# Molecular-effect ratio for overlapping Gaussian cascades

A cluster ion such as $\mathrm{B_{10}H}_x^+$ delivers $n$ boron atoms in one impact, whereas a monomer ion $\mathrm{B^+}$ delivers one. Let $N_n$ be the number of defects left by one cluster impact, and $N_1$ the number left by one monomer of the same speed. The **molecular-effect ratio** is the damage per boron atom of the cluster relative to that of the monomer:

$$R=\frac{N_n}{nN_1}.$$

## Premises

1. **Equal cascades.** The cluster breaks up on impact into $n\ge 2$ boron atoms. Each starts a collision cascade that deposits the same energy $E_1$ in atomic motion as a monomer of that speed. Energy deposited by hydrogen is left out.

2. **Gaussian shape.** The target is homogeneous and is treated as unbounded, so volume integrals run over all space. Cascade $i$, centred at $\mathbf r_i$, deposits the energy density
$$\varepsilon_i(\mathbf r)=\frac{E_1}{(2\pi s^2)^{3/2}}\exp\left(-\frac{|\mathbf r-\mathbf r_i|^2}{2s^2}\right).$$
The width $s$ is the standard deviation along each Cartesian axis.

3. **Superposition within an impact.** The energy densities of one impact add before damage forms: $\varepsilon=\sum_i\varepsilon_i$.

4. **Local damage law.** The number of defects per unit volume is
$$D=a\varepsilon+b\varepsilon^2,$$
with constants $a>0$ and $b\ge 0$, at every energy density reached. The unit of $a$ is inverse energy, and that of $b$ is volume per energy squared.

5. **Independent impacts.** The energy of one impact has dispersed before the next arrives, and earlier damage leaves $a$ and $b$ unchanged. Defect numbers from separate impacts therefore add.

By premise 5, a dose of $\Phi$ boron atoms per unit area leaves $\Phi N_1$ defects per unit area when delivered as monomers and $(\Phi/n)N_n$ when delivered as clusters. Thus $R$ is also the ratio of the damage at equal boron dose.

## Step 1. The linear term

> **Predict.** If $b=0$, can bringing the cascades closer together change the number of defects?

The integrals below all follow from the Gaussian integral

$$\int_{-\infty}^{\infty}\exp(-\lambda x^2)\,dx=\sqrt{\frac{\pi}{\lambda}},\qquad \lambda>0. \tag{1}$$

The density $\varepsilon_i$ is a product of three one-dimensional Gaussians. With $\lambda=1/(2s^2)$, each axis contributes $(2\pi s^2)^{1/2}$, and the three factors cancel the denominator in premise 2. Hence $\int\varepsilon_i\,d^3r=E_1$, and integrating the damage law gives

$$N_n=a\,nE_1+b\int\varepsilon^2\,d^3r. \tag{2}$$

The first term contains no cascade positions. For $b=0$ we have $N_n=nN_1$ and $R=1$ for any arrangement, so a molecular effect in this model has to come from the quadratic term.

## Step 2. The damage of a monomer

> **Predict.** At fixed $E_1$, how does $\int\varepsilon_i^2\,d^3r$ scale with $s$? Combine the squared peak height with the volume occupied.

The squared peak height scales as $s^{-6}$ and the volume as $s^3$, so the integral scales as $s^{-3}$. To find the coefficient, note that squaring doubles the exponent. Equation (1) with $\lambda=1/s^2$ gives $(\pi s^2)^{1/2}$ per axis, so

$$\int\varepsilon_i^2\,d^3r=\frac{E_1^2\,(\pi s^2)^{3/2}}{(2\pi s^2)^3}=\frac{E_1^2}{(4\pi s^2)^{3/2}}. \tag{3}$$

Insert this in equation (2) for a single cascade and factor out $aE_1$:

$$N_1=aE_1(1+B),\qquad B=\frac{bE_1}{a\,(4\pi s^2)^{3/2}}. \tag{4}$$

The dimensionless number $B$ is the ratio of quadratic to linear damage in one cascade. The fraction of the monomer's damage that comes from the quadratic term is therefore $B/(1+B)$.

## Step 3. The overlap of two cascades

> **Predict.** Two centres lie a distance $d$ apart. Does $\int\varepsilon_i\varepsilon_j\,d^3r$ fall off as $\exp[-d^2/(2s^2)]$, like a single cascade, or more slowly?

Introduce the midpoint $\mathbf m=(\mathbf r_i+\mathbf r_j)/2$ and the separation $\mathbf d_{ij}=\mathbf r_i-\mathbf r_j$, of length $d_{ij}$. Then

$$\mathbf r-\mathbf r_i=(\mathbf r-\mathbf m)-\tfrac12\mathbf d_{ij},\qquad \mathbf r-\mathbf r_j=(\mathbf r-\mathbf m)+\tfrac12\mathbf d_{ij}.$$

When these are squared and added, the mixed products cancel:

$$|\mathbf r-\mathbf r_i|^2+|\mathbf r-\mathbf r_j|^2=2|\mathbf r-\mathbf m|^2+\tfrac12 d_{ij}^2.$$

The product of the two densities is consequently

$$\varepsilon_i\varepsilon_j=\frac{E_1^2}{(2\pi s^2)^3}\exp\left(-\frac{|\mathbf r-\mathbf m|^2}{s^2}\right)\exp\left(-\frac{d_{ij}^2}{4s^2}\right).$$

The last factor does not depend on $\mathbf r$. The rest is the square of a single cascade centred at $\mathbf m$, whose integral is given by equation (3). Therefore

$$\int\varepsilon_i\varepsilon_j\,d^3r=\frac{E_1^2}{(4\pi s^2)^{3/2}}\exp\left(-\frac{d_{ij}^2}{4s^2}\right). \tag{5}$$

The overlap falls off more slowly than a single cascade: as a function of separation it is a Gaussian of width $\sqrt2\,s$. Setting $d_{ij}=0$ recovers equation (3).

## Step 4. Counting the pairs

> **Predict.** When the sum of $n$ densities is squared, how many terms pair a cascade with itself, and how many pair it with another?

The expansion

$$\varepsilon^2=\sum_i\varepsilon_i^2+2\sum_{i<j}\varepsilon_i\varepsilon_j$$

has $n$ self terms and $n(n-1)/2$ distinct pairs, each pair occurring twice. Define the **pair-averaged overlap**

$$S=\frac{2}{n(n-1)}\sum_{i<j}\exp\left(-\frac{d_{ij}^2}{4s^2}\right). \tag{6}$$

Each exponential is positive and at most 1, so $0<S\le1$. Using equation (3) for the self terms and equation (5) for the pairs gives

$$\int\varepsilon^2\,d^3r=\frac{E_1^2}{(4\pi s^2)^{3/2}}\,\bigl[n+n(n-1)S\bigr]. \tag{7}$$

## Step 5. The ratio

> **Predict.** Put equation (7) into equation (2) and divide by $n$. What takes the place of $B$ in the monomer's factor $1+B$?

By the definition of $B$, the coefficient $bE_1^2/(4\pi s^2)^{3/2}$ equals $aE_1B$. The damage per boron atom is then

$$\frac{N_n}{n}=aE_1\bigl\{1+B\,[1+(n-1)S]\bigr\}. \tag{8}$$

The factor $1+(n-1)S$ counts a cascade's overlap with itself as 1 and adds its $n-1$ partners with mean weight $S$. Dividing by equation (4) cancels $aE_1$ and gives, under premises 1 to 5,

$$\boxed{R=\frac{1+B\,[1+(n-1)S]}{1+B}} \tag{9}$$

Subtracting 1 separates the excess into three factors:

$$R-1=(n-1)\,S\,\frac{B}{1+B}. \tag{10}$$

They are the number of partners, the mean overlap with a partner, and the quadratic fraction of the monomer's damage.

## Step 6. Limits and bounds

> **Predict.** Can a large enough $b$ make $R$ as large as we please?

Equation (10) gives the following cases.

- **Separated cascades.** As $S\to0$, $R\to1$: the cluster acts as $n$ monomers.
- **Coincident cascades.** For $S=1$, $R=(1+nB)/(1+B)$. This agrees with equation (4) applied to one cascade of energy $nE_1$, which has $nB$ in place of $B$.
- **Weak nonlinearity.** To first order in $B$, $R=1+(n-1)SB$.
- **Strong nonlinearity.** As $B\to\infty$, $R\to1+(n-1)S$.

Because $B/(1+B)<1$ and $S\le1$,

$$1\le R<1+(n-1)S\le n. \tag{11}$$

The ratio is bounded because raising $b$ increases the monomer's damage as well as the cluster's.

## Step 7. Randomly placed centres

To average over impacts, add a sixth premise: the centres are independent Gaussian random vectors with a common mean and a standard deviation $\sigma>0$ along each of three independent axes. Thus $\sigma$ measures the scatter of the centres, while $s$ measures the size of one cascade.

Equation (9) is linear in $S$, and $B$ does not depend on the positions. The mean ratio $\langle R\rangle$ therefore follows on replacing $S$ by its mean $\langle S\rangle$. All pairs have the same statistics, so it suffices to average over one pair.

> **Predict.** Can $\langle S\rangle$ be found by putting the mean of $d_{ij}^2$ into the exponential?

Variances of independent variables add, so each Cartesian component $\xi$ of $\mathbf d_{ij}$ is Gaussian with zero mean and variance $2\sigma^2$. Equation (1) with $\lambda=(s^2+\sigma^2)/(4s^2\sigma^2)$ gives

$$\int_{-\infty}^{\infty}\frac{\exp[-\xi^2/(4\sigma^2)]}{(4\pi\sigma^2)^{1/2}}\exp\left(-\frac{\xi^2}{4s^2}\right)d\xi=\frac{s}{\sqrt{s^2+\sigma^2}}.$$

The three independent axes multiply:

$$\langle S\rangle=\left(1+\frac{\sigma^2}{s^2}\right)^{-3/2}. \tag{12}$$

Putting the mean squared distance $6\sigma^2$ into the exponential would instead give $\exp[-3\sigma^2/(2s^2)]$. Since $\exp(y)>1+y$ for $y=\sigma^2/s^2>0$, that shortcut underestimates the overlap.

## Numerical illustration: B₁₀H₁₄⁺ against B⁺ in silicon

Take $n=10$ and $x=14$, with atomic masses $m_{\mathrm B}$ = 11 amu and $m_{\mathrm H}$ = 1 amu, and a monomer energy $E_{\mathrm B}$ = 500 eV. At equal speed, kinetic energy is proportional to mass, so the cluster needs the energy

$$E_{\mathrm{cl}}=E_{\mathrm B}\,\frac{10\,m_{\mathrm B}+14\,m_{\mathrm H}}{m_{\mathrm B}},$$

which is 5.64 keV. Its hydrogen atoms carry 11.3 % of this energy.

Represent the silicon target by a model with the following assumed parameters. The results are those of this model.

| Assumed parameter | Value |
|---|---|
| Deposited energy per boron atom, $E_1$ | 300 eV |
| Cascade width, $s$ | 1.2 nm |
| Scatter of the centres, $\sigma$ | 1.5 nm |
| Linear coefficient, $a$ | 0.02 eV⁻¹ |
| Quadratic coefficient, $b$ | 0.002 nm³ eV⁻² |

> **Predict.** Evaluate equations (4) and (12), then use equation (10). Do ten cascades together double the damage per boron atom?

Equation (4) gives $B$ = 0.390, so the quadratic fraction of the monomer's damage is 0.280. Equation (12) gives $\langle S\rangle$ = 0.244, so the nine partners of a cascade have a combined weight of 2.19. Equations (4) and (8) then give the mean numbers of defects per boron atom:

| Contribution | Monomer | Cluster |
|---|---|---|
| Linear, $aE_1$ | 6.00 | 6.00 |
| Self overlap, $aE_1B$ | 2.34 | 2.34 |
| Overlap with partners, $aE_1B(n-1)\langle S\rangle$ | 0 | 5.13 |
| Total | 8.34 | 13.47 |

The mean molecular-effect ratio is $\langle R\rangle$ = **1.62**, which is less than 2. Coincident centres would give 3.52 at the same $B$.

Every curve of $\langle R\rangle$ against the scatter $\sigma$ falls towards 1 as $\sigma$ grows beyond the cascade width, because the cascades cease to overlap. The curves are drawn for $n=10$ and $s$ = 1.2 nm, with $E_1$ and $a$ fixed, for the assumed $b$ ($B$ = 0.390), for one tenth and ten times that value, and for the limit $B\to\infty$. Raising $b$ lifts the ratio towards this limit, $1+(n-1)\langle S\rangle$, which equals $n$ for coincident centres but only 3.19 at the assumed $\sigma$ = 1.5 nm.

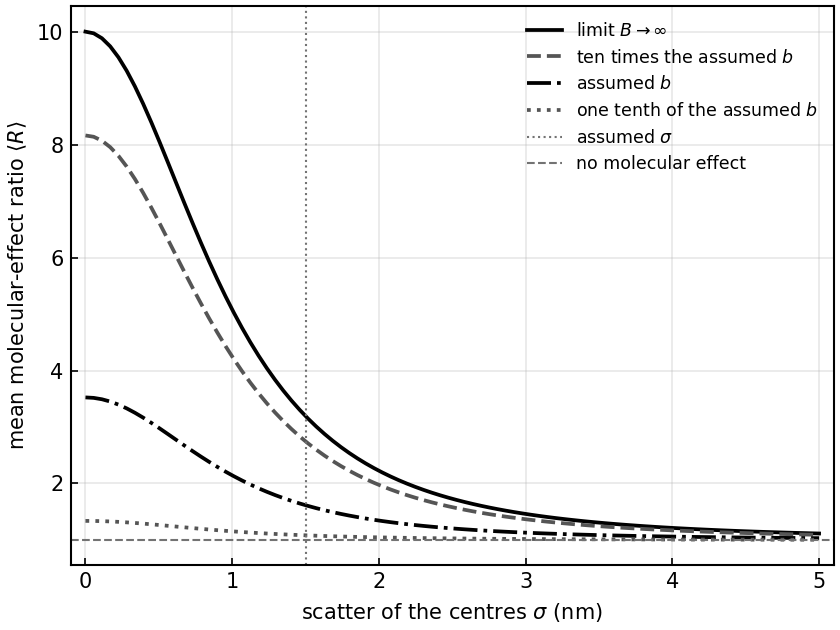

The damage law increases with $\varepsilon$, since $dD/d\varepsilon=a+2b\varepsilon>0$. Adding the hydrogen's deposited energy to unchanged boron cascades therefore cannot reduce the damage, and within this model 1.62 is a lower bound on the mean damage per boron atom of the whole molecule relative to $\mathrm{B^+}$.